# Lifetime discrepancy between 1/T and linear-T extrapolation

## Statement

Let $t_b$ be the retention lifetime of a memory cell at the bake temperature $T_b$. Temperatures are absolute, and $k$ is Boltzmann's constant. The Arrhenius law and the linear-$T$ law through this point are

$$t_{\mathrm{Arr}}=t_b\exp\left[\frac{E_a}{k}\left(\frac1T-\frac1{T_b}\right)\right],\qquad t_{\mathrm{lin}}=t_b\exp\left[\frac{T_b-T}{T_0}\right],\tag{1}$$

where the activation energy $E_a>0$ and the temperature scale $T_0$ do not depend on $T$. The two laws have the same slope at $T_b$ if

$$T_0=\frac{kT_b^2}{E_a}.\tag{2}$$

Their predictions at a use temperature $T$ then differ by

$$\Delta\equiv\ln\frac{t_{\mathrm{Arr}}}{t_{\mathrm{lin}}}=\frac{E_a\,(T_b-T)^2}{k\,T\,T_b^2}.\tag{3}$$

The Arrhenius law thus predicts the longer lifetime at every $T\ne T_b$. The acceleration factors $A=t(T)/t_b$ of the two laws are related by

$$A_{\mathrm{lin}}=A_{\mathrm{Arr}}^{\,T/T_b}.\tag{4}$$

One trap level coupled to one classical oscillator realises either law in closed form, depending on how the stored electron escapes.

## Proof

The slopes $d\ln t/dT$ at $T_b$ are $-E_a/(kT_b^2)$ and $-1/T_0$. Equating them gives Eq. (2). Equation (1) then reads

$$\ln A_{\mathrm{Arr}}=\frac{E_a(T_b-T)}{kTT_b},\qquad \ln A_{\mathrm{lin}}=\frac{E_a(T_b-T)}{kT_b^2}.$$

The second expression is $T/T_b$ times the first, which is Eq. (4). Their difference is $(1-T/T_b)\ln A_{\mathrm{Arr}}$, which is Eq. (3). No expansion in $T_b-T$ has been made. The derivative

$$\frac{d\Delta}{dT}=\frac{E_a}{k}\left(\frac1{T_b^2}-\frac1{T^2}\right)$$

is negative below $T_b$, so the discrepancy grows steadily as the use temperature is lowered.

## Model: one level and one mode

The cell contains identical, independent traps, each with one electron level. The threshold-voltage shift is proportional to the occupied fraction $n$, with $n=1$ after programming. An electron that escapes does not return.

Each trap is coupled to one classical harmonic mode. With a dimensionless coordinate $q$ and a suitably scaled momentum $p$, the mode has the energy

$$H=\tfrac12\varepsilon\,(q^2+p^2),$$

where $\varepsilon$ is a stiffness with the dimension of energy. We take the limit of fast thermal relaxation, in which the mode of an occupied trap keeps the Boltzmann distribution

$$P(q,p)=\frac{\varepsilon}{2\pi kT}\,e^{-H/kT}.$$

The electron escapes at an instantaneous rate $\gamma(q,p)$. Both $\gamma$ and $\varepsilon$ are taken to be independent of temperature and of $n$. The mean rate $r=\langle\gamma\rangle$, averaged with $P$, gives $dn/dt=-rn$ and hence $n=e^{-rt}$. The cell fails when it has lost a fraction $f$ of its charge, so its lifetime is

$$t=\frac{L}{r},\qquad L=-\ln(1-f).\tag{5}$$

### Cell A: escape above an energy threshold

Let $\gamma=\nu$ for $H>E_a$ and $\gamma=0$ otherwise. Integration over the angle in the $(q,p)$ plane replaces $dq\,dp$ by $2\pi\,dH/\varepsilon$. Therefore

$$r_A=\frac{\nu}{kT}\int_{E_a}^{\infty}e^{-H/kT}\,dH=\nu\,e^{-E_a/kT}.\tag{6}$$

Cell A obeys the Arrhenius law.

### Cell B: tunnelling modulated by the mode

Let the electron tunnel through a barrier whose tunnelling exponent is linear in the displacement of the mode. Scale $q$ to be the decrease of that exponent, so that $\gamma=\Gamma e^{q}$ with constant $\Gamma$. The coordinate is Gaussian with variance $\sigma^2=kT/\varepsilon$. Completing the square,

$$q-\frac{q^2}{2\sigma^2}=\frac{\sigma^2}{2}-\frac{(q-\sigma^2)^2}{2\sigma^2},$$

gives

$$r_B=\Gamma\,e^{\sigma^2/2}=\Gamma\,e^{kT/2\varepsilon}.\tag{7}$$

Cell B obeys the linear-$T$ law with $T_0=2\varepsilon/k$.

### Matching at the bake

Equal slopes of $\ln r$ at $T_b$ fix $\varepsilon$, and equal rates then fix $\Gamma$:

$$\varepsilon=\frac{(kT_b)^2}{2E_a},\qquad \Gamma=\nu\,e^{-2E_a/kT_b}.\tag{8}$$

The two cells now have the same decay curve $n(t)$ during the bake. At any other temperature, $L$ cancels from the ratio of lifetimes, and Eqs. (5) to (8) give

$$\ln\frac{t_A}{t_B}=\ln\frac{r_B}{r_A}=\frac{E_a}{k}\left(\frac1T-\frac2{T_b}+\frac{T}{T_b^2}\right)=\frac{E_a(T_b-T)^2}{kTT_b^2}.$$

The model reproduces Eq. (3) for every prefactor $\nu$ and every failure criterion $f$.

## Comparison with the general statement

The general statement uses the forms of the two laws and says nothing about their origin. The model traces the discrepancy to a difference in the mean energy of the mode at the moment of escape.

Define the apparent activation energy $E_{\mathrm{app}}=kT^2\,d\ln r/dT$. Since $\partial\ln P/\partial T=(H-kT)/(kT^2)$,

$$E_{\mathrm{app}}=\frac{\langle\gamma H\rangle}{\langle\gamma\rangle}-kT.$$

This is the mean mode energy at the moment of escape, less the thermal mean $kT$.

In cell A the escapes sample an exponential distribution that starts at $E_a$. Its mean is $E_a+kT$, so $E_{\mathrm{app}}=E_a$ at all temperatures.

In cell B the factor $e^q$ shifts the centre of the Gaussian to $q=\sigma^2$ and leaves its width unchanged. The shift adds the energy

$$E_{\mathrm{app}}=\tfrac12\varepsilon\sigma^4=\frac{(kT)^2}{2\varepsilon}=E_a\,\frac{T^2}{T_b^2}.$$

On cooling, cell B leaks through smaller displacements that cost less energy, while cell A keeps its threshold. Integrating the difference of the two apparent activation energies from use to bake recovers Eq. (3):

$$\Delta=\int_T^{T_b}\frac{E_a-E_a\theta^2/T_b^2}{k\theta^2}\,d\theta=\frac{E_a(T_b-T)^2}{kTT_b^2}.$$

## Numbers for an automotive embedded flash cell

The model cells are baked at 225 °C (498.15 K) and used at 125 °C (398.15 K). Assume $E_a$ = 1.2 eV, a failure fraction $f$ = 0.2 and a bake lifetime $t_b$ = 200 h. The results below belong to the model with these assumed parameters.

Equations (5) and (6) give $\nu$ = 4.28 × 10⁵ s⁻¹. Equation (8) gives $\varepsilon$ = 0.768 meV and $\Gamma$ = 2.24 × 10⁻¹⁹ s⁻¹, and $T_0$ = 17.8 K. The lifetimes in the table come from the model rates, Eqs. (6) and (7). The last column comes from the general formula.

| Temperature (°C) | $t_A$ (h) | $t_B$ (h) | $\ln(t_A/t_B)$ | $\Delta$ from Eq. (3) |
|---|---|---|---|---|
| 250 | 52.6 | 49.2 | 0.0670 | 0.0670 |
| 225 | 200 | 200 | 0 | 0 |
| 200 | 876 | 813 | 0.0741 | 0.0741 |
| 175 | 4520 | 3310 | 0.313 | 0.313 |
| 150 | 2.84 × 10⁴ | 1.35 × 10⁴ | 0.746 | 0.746 |
| 125 | 2.24 × 10⁵ | 5.47 × 10⁴ | 1.41 | 1.41 |

At the use temperature the acceleration factors are $A_{\mathrm{Arr}}$ = 1120 and $A_{\mathrm{lin}}$ = 274, a ratio of 4.09. The apparent activation energy of cell B has fallen to 0.767 eV.

With a year of 8766 h, cell A retains its data for 25.6 years and cell B for 6.24 years. Against a requirement of 10 years, cell A passes and cell B fails. To demonstrate that requirement, a cell must survive a bake of 78.3 h under the Arrhenius law and 320 h under the linear-$T$ law.

How can two cells that agree at the bake fall on opposite sides of the requirement? The plot shows $t_A$ and $t_B$ against temperature on a logarithmic lifetime axis, for $E_a$ = 1.2 eV and $t_b$ = 200 h. The curves touch at 225 °C, but on cooling cell B follows a straight line while cell A bends upward, so that at 125 °C they differ by a factor of 4.09 and the 10-year requirement lies between them.

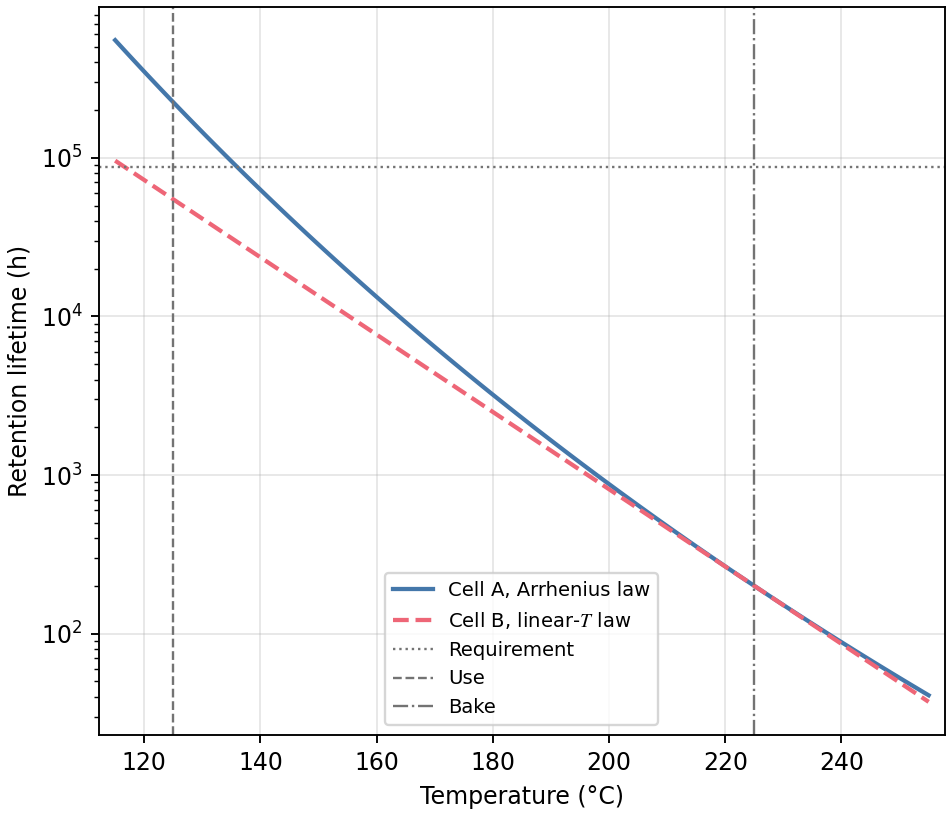

## Consequences

**Both escape paths in one cell.** Let $r=s\,r_A+(1-s)\,r_B$ with a constant share $0\le s\le1$. Because $r_A$ and $r_B$ agree in value and slope at $T_b$, these two bake data are the same for every $s$ and cannot determine it. The lifetime at use is

$$t=\frac{t_A}{s+(1-s)\,e^{\Delta}},$$

which lies between $t_B$ and $t_A$. In the example, the requirement is met for $s\ge$ 0.497.

**Distinguishing the cells.** Suppose a second, cooler bake can resolve a difference $\delta$ in $\ln t$. By Eqs. (2) and (3), $\Delta=(T_b-T)^2/(TT_0)$, so $\Delta=\delta$ is a quadratic equation in $T$. Its lower root is

$$T_*=T_b+\tfrac12\delta T_0-\sqrt{\delta T_0T_b+\tfrac14\delta^2T_0^2}.$$

Since $\Delta$ grows on cooling, this bake separates the cells if it is run at or below $T_*$. For an assumed resolvable lifetime ratio $e^{\delta}$ = 1.2, the model gives $T_*$ = 186 °C. At that temperature cell B fails after 1750 h and cell A after 2100 h.